PATH-LENGTH STRAGGLING IN AN AMORPHOUS TARGET: THE LEADING-ORDER INTEGRAL

1. Result

An ion enters a uniform amorphous target with kinetic energy E and slows to rest. Its total path length L, measured along the track, varies from ion to ion. To leading order in the size of the energy loss per collision, the variance of L is

  V(E) = ∫₀ᴱ N W(E') dE' / [N S(E')]³.   (1)

Notation:

- N: number of target atoms per volume.
- dσ(E,T): differential cross section for an ion of energy E to lose energy between T and T + dT in one collision. T counts nuclear and electronic loss together.
- S(E) = ∫ T dσ: total stopping cross section, energy × area. The mean loss per path is N S.
- W(E) = ∫ T² dσ: straggling cross section, energy² × area.
- M₁(E) = ⟨L⟩, M₂(E) = ⟨L²⟩, V = M₂ − M₁². The straggling width is Δ = √V.

L is not the depth. Projection of the track on the surface normal does not enter here.

Units: N W is energy²/length and N S is energy/length. The right side of (1) is then length², as a variance must be.

2. Premises

(a) Collisions are independent. In a path element δ, an ion of energy E has a collision with loss in dT with probability N δ dσ(E,T), whatever happened before.
(b) Target atoms are initially at rest, so 0 ≤ T ≤ E. The ion cannot gain energy.
(c) S(E) > 0 for E > 0. The ion stops at E = 0, so M₁ and V tend to 0 as E → 0.
(d) M₁, M₂, S and W are finite. If ∫ dσ diverges at small T, losses below τE are first left out, and τ → 0 is taken after the differences in (2) and (3) are formed. The moments are taken to converge in this limit.
(e) The moments have the regular small-loss expansion stated in section 5.

3. Equations for the first two moments

Let the ion travel a first element δ, and let E₁ be its energy afterwards. Then

  L(E) = δ + L(E₁).

By (a), the path still to come depends on the past through E₁ alone. A stop inside the element has probability of order δ and changes the length by at most δ, so its effect is of order δ² or smaller in both moments.

First moment. Average over the two outcomes, collision or no collision:

  M₁(E) = δ + [1 − Nδ ∫ dσ] M₁(E) + Nδ ∫ dσ M₁(E − T) + O(δ²).

Cancel M₁(E), divide by δ and let δ → 0:

  N ∫ dσ [M₁(E) − M₁(E − T)] = 1.   (2)

Second moment. Square first, then average:

  ⟨L(E)²⟩ = δ² + 2δ ⟨L(E₁)⟩ + ⟨L(E₁)²⟩.

Here ⟨L(E₁)⟩ = M₁(E) + O(δ), because E₁ differs from E with a probability of order δ. The last term is averaged as before. Hence

  N ∫ dσ [M₂(E) − M₂(E − T)] = 2 M₁(E).   (3)

4. Equation for the variance

Write D = M₁(E) − M₁(E − T). Then M₁(E − T) = M₁(E) − D, and

  M₁(E)² − M₁(E − T)² = 2 M₁(E) D − D².

Since V = M₂ − M₁²,

  V(E) − V(E − T) = M₂(E) − M₂(E − T) − 2 M₁(E) D + D².

Multiply by N dσ and integrate. By (3) the M₂ terms give 2M₁(E). By (2) the term linear in D gives −2M₁(E)·1. These cancel, and

  N ∫ dσ [V(E) − V(E − T)] = N ∫ dσ [M₁(E) − M₁(E − T)]².   (4)

No expansion in T has been made. The source of the variance is the squared change of mean remaining path in one collision.

5. Ordering by loss size

"Small loss per collision" needs a parameter. Embed the given cross section in a family dσ_λ, 0 < λ ≤ 1, defined for any function f by

  ∫ dσ_λ f(T) = (1/λ) ∫ dσ f(λT).

Each loss is multiplied by λ, and the collision rate by 1/λ. The given problem is λ = 1. Put f = T, T² and T³ in turn:

  S_λ = S, W_λ = λ W, ∫ T³ dσ_λ = λ² ∫ T³ dσ.

The mean loss stays fixed while its fluctuation shrinks with λ.

Premise (e) now reads: at fixed E > 0,

  M₁ = R₀ + λ R₁ + O(λ²), V = V₀ + λ V₁ + O(λ²).

The coefficients are smooth for E > 0 and vanish as E → 0, and the expansions may be differentiated and integrated term by term.

6. Mean path at leading order

Taylor expansion in T gives

  M₁(E) − M₁(E − T) = T M₁' − ½ T² M₁'' + …

with primes for d/dE. Insert this in (2), with dσ_λ in place of dσ:

  N [S M₁' − ½ λ W M₁'' + O(λ²)] = 1.

At order λ⁰,

  R₀' = 1/(N S), R₀(E) = ∫₀ᴱ dE'/[N S(E')].   (5)

The integration constant is zero by (c).

7. Variance at leading order

Left side of (4):

  N [S V' − ½ λ W V'' + O(λ²)].

Right side of (4): the square is (T M₁' − ½T²M₁'' + …)² = T² M₁'² − T³ M₁' M₁'' + …, so the integral is

  N λ W M₁'² + O(λ²).

Order λ⁰: N S V₀' = 0. With V₀ → 0 as E → 0, V₀ = 0 at all energies. Without fluctuations in energy loss, all ions of one initial energy have the same path length.

Order λ¹: the term with V₀'' vanishes, and M₁' may be replaced by R₀'. Thus

  N S V₁' = N W R₀'².

Use (5):

  V₁' = (W/S) · 1/(N S)² = N W/(N S)³.

Integrate from 0, where V₁ vanishes, and set λ = 1. This is (1).

Origin of the cube: two factors 1/(N S) convert a squared energy loss to a squared path. The third converts dE' to path. With dE' = N S dx along the mean slowing-down track, (1) becomes

  V = ∫ N W [R₀'(E')]² dx.

In dx the losses have variance N W dx, because the number of independent events in each loss interval is Poisson distributed. A loss T shortens the remaining mean path by T R₀' to first order.

8. Consequences for S and W

Nuclear and electronic parts. Let T = Tₙ + Tₑ in one collision. Then

  S = Sₙ + Sₑ,
  W = Wₙ + Wₑ + 2 ∫ Tₙ Tₑ dσ.

S is additive. W is additive if nuclear and electronic losses occur in separate events, for then Tₙ Tₑ = 0 in each event.

Continuous electronic loss. Let the electronic losses become infinitely small at fixed Sₑ. Then Wₑ → 0. In (2) and (4) the electronic part of the left side becomes N Sₑ M₁' and N Sₑ V', and its part of the right side of (4) vanishes. Result (1) holds with W = Wₙ and S = Sₙ + Sₑ. Electronic loss then lowers V: it raises the denominator and leaves the numerator as it was.

Low-energy end. Suppose W ∝ Eᵃ and S ∝ Eᵇ as E → 0. The integrand varies as Eᵃ⁻³ᵇ, so (1) converges if a − 3b > −1. Constant W with S ∝ √E gives E^(−3/2) and a divergent integral. W ∝ E with constant S gives an integrand ∝ E, which converges.

9. First test: equal losses

Let every collision remove the same energy q, and let the initial energy be E = nq. At the level Eⱼ = jq the collision cross section is S(Eⱼ)/q. The free path there is exponentially distributed with mean q/[N S(Eⱼ)]. An exponential distribution has variance equal to its squared mean, and the free paths are independent. Therefore

  V = Σⱼ₌₁ⁿ q²/[N S(Eⱼ)]².

Take S continuous and positive on [0,E]. As q → 0 at fixed E, the sum V/q is a Riemann sum:

  V/q → ∫₀ᴱ dE'/[N S(E')]².

For (1), W = q² · S/q = q S. Its integrand is N q S/(N S)³ = q/(N S)², which gives the same limit. This fixes the numerical factor in (1) by a route without the Taylor expansion.

10. Second test: a solvable nuclear cross section

Take Sₑ = 0 and

  dσ = [Sₙ/(2√γ)] E^(−1/2) T^(−3/2) dT, 0 < T ≤ γE,   (6)

with constant Sₙ. For a nonrelativistic elastic collision of an ion of mass m₁ with an atom of mass m₂ at rest, energy and momentum conservation give the largest transfer γE, where

  γ = 4 m₁ m₂/(m₁ + m₂)² ≤ 1.

The two moments of (6) are

  ∫ T dσ = [Sₙ/(2√γ)] E^(−1/2) · 2(γE)^(1/2) = Sₙ,
  Wₙ = [Sₙ/(2√γ)] E^(−1/2) · (2/3)(γE)^(3/2) = γ Sₙ E/3.   (7)

In terms of t = T/E, the collision rate per path is N Sₙ t^(−3/2) dt/(2√γ E). It scales as 1/E at fixed fractional loss. Path lengths therefore scale as E, so M₁ = aE and V = bE².

Equation (2) gives N a Sₙ = 1, hence a = 1/(N Sₙ). Put V = bE² in (4), with E² − (E − T)² = 2ET − T²:

  b (2E Sₙ − Wₙ) = a² Wₙ.

By (7),

  b E Sₙ (2 − γ/3) = γ E/(3 N² Sₙ),
  V = γ E²/[6 N² Sₙ² (1 − γ/6)].   (8)

Formula (1) for the same cross section gives

  ∫₀ᴱ γE' dE'/(3 N² Sₙ²) = γ E²/(6 N² Sₙ²).   (9)

The family of section 5 replaces γ by λγ in (6). The limit of V/λ from (8) as λ → 0 is (9), as claimed. At λ = 1 the leading result is low by the factor 1 − γ/6 in variance.

The gap between the leading-order line and the full result widens as γ grows. The plot shows the variances (8) and (9), each divided by the squared mean path M₁² = E²/(N Sₙ)², for the cross section (6) with Sₑ = 0; E, N and Sₙ cancel in this ratio. Towards γ = 0, where every loss is a small fraction of the energy, the two curves merge.

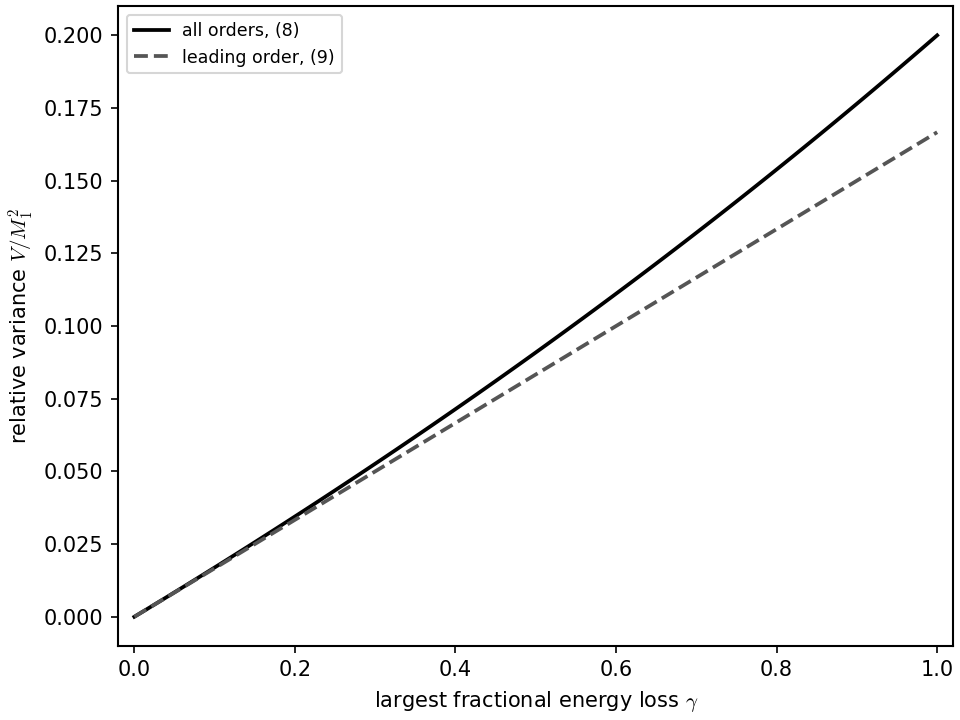

11. Closed form with electronic stopping

Keep (6) for the nuclear events and add continuous electronic loss Sₑ = k√E. Let E₀ be the initial energy and

  x = Sₑ(E₀)/Sₙ = k√E₀/Sₙ.

Substitute y = x√(E'/E₀). Then

  E' = E₀y²/x², dE' = 2E₀ y dy/x², S = Sₙ(1 + y).

The mean path (5) becomes

  R₀ = [2E₀/(N Sₙ x²)] ∫₀ˣ y dy/(1 + y)
     = [2E₀/(N Sₙ x²)] [x − ln(1 + x)].   (10)

In (1), W = γSₙE'/3, so

  V = [2γE₀²/(3 N² Sₙ² x⁴)] J(x), J(x) = ∫₀ˣ y³ dy/(1 + y)³.   (11)

Write y = (1 + y) − 1 and expand the cube:

  y³/(1 + y)³ = 1 − 3/(1 + y) + 3/(1 + y)² − 1/(1 + y)³.

Integrate term by term:

  J(x) = x − 3 ln(1 + x) + 3x/(1 + x) − x(2 + x)/[2(1 + x)²].   (12)

As x → 0, the integrand tends to y³ and J/x⁴ → 1/4. Equation (11) then returns (9).

12. Numerical illustration: 100 keV in a model amorphous silicon target

The ion has the mass of bismuth, m₁ = 208.98 amu. The target atoms have the mass of silicon, m₂ = 28.085 amu. The model parameters are assumed:

- N = 50 nm⁻³.
- Sₙ = 45 eV nm², independent of energy, with the loss spectrum (6).
- Sₑ = 5 eV nm² at E₀ = 100 keV, varying as √E, with continuous loss.

The results below belong to this model.

Step 1. The masses give γ = 0.418. The stopping ratio is x = 0.111.

Step 2. The nuclear loss per path is N Sₙ = 2.25 keV/nm. At E₀ the total is N S = 2.50 keV/nm.

Step 3. Equation (10) gives the mean path R₀ = 41.4 nm.

Step 4. Equations (11) and (12) give V = 107 nm², so

  Δ = √V = 10.3 nm, Δ/R₀ = 0.249.

Step 5. To see the effect of electronic stopping, set Sₑ = 0 and keep the other parameters. Equation (9) gives Δ = 11.7 nm. This is larger than the width in step 4, as section 8 requires.

Step 6. For the same case Sₑ = 0, equation (8) includes all orders in the loss size and gives Δ = 12.2 nm. The leading-order width in step 5 is lower than this by 3.5 percent.

For the model with electronic stopping, the leading-order path length at 100 keV is thus 41.4 nm with a standard deviation of 10.3 nm.